Suppose a silicon transistor with a 100 nm channel saturates at too low a current: the black dot, measured against the dotted line. Is the electrons' low-field mobility $\mu$ too small, or their top speed $v_{sat}$? Green blames the first, orange the second, each with the same fault at every length. Both were tuned to pass through the dot, so this one current can't decide. We need a second, and I'd take it from another channel length.

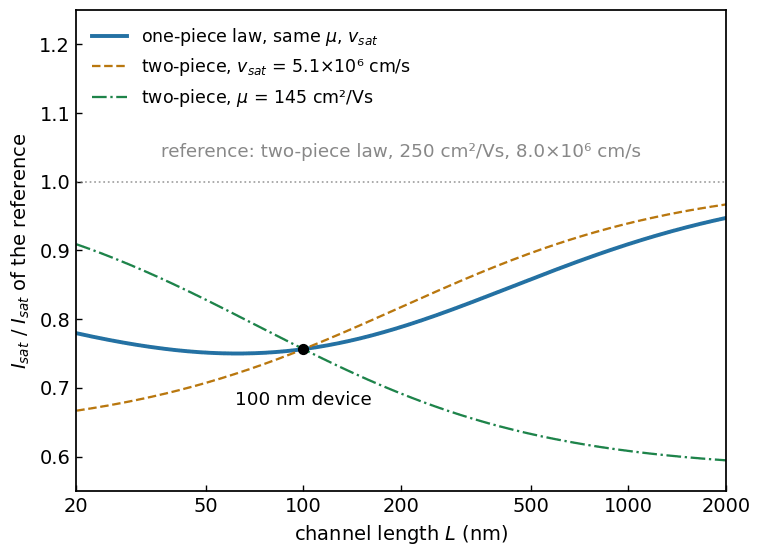

Follow the two curves to the right. In a long channel the field is weak, most electrons move well below their top speed, and mobility sets the current. So we test the speed limit where it hardly acts: if it was the culprit, the shortfall should nearly vanish.

I'd choose 1000 nm, with the same gate stack and the same 0.80 V of gate voltage above threshold. The reference model gives 0.098 mA there for a channel 1 µm wide. Multiply by the curve heights: green predicts 0.060 mA, orange 0.092. Now carry the dot straight across: 0.074. A reading there means the same fraction is lost at both lengths, as with too small a gate capacitance, and neither curve is right.

Those gaps matter. These are idealised currents at the onset of saturation, and a real current keeps creeping up beyond it. At 1000 nm the creep should be a few percent, too little to carry one prediction up to the next.

Why not go short? At 20 nm the curves also stand well apart, but there the model's assumption that speed follows the local field is least trustworthy.

Now the blue curve. It keeps both original parameters and only lets the speed approach its limit more gradually. At 1000 nm it runs about 0.03 below orange, and a channel some 35 nm longer than we believe would lower the current by as much. So a reading near green points to mobility. One near orange rules out a mobility that is low at every length, but leaves orange and blue standing, along with two troubles of short devices: contact resistance and mobility degraded only there.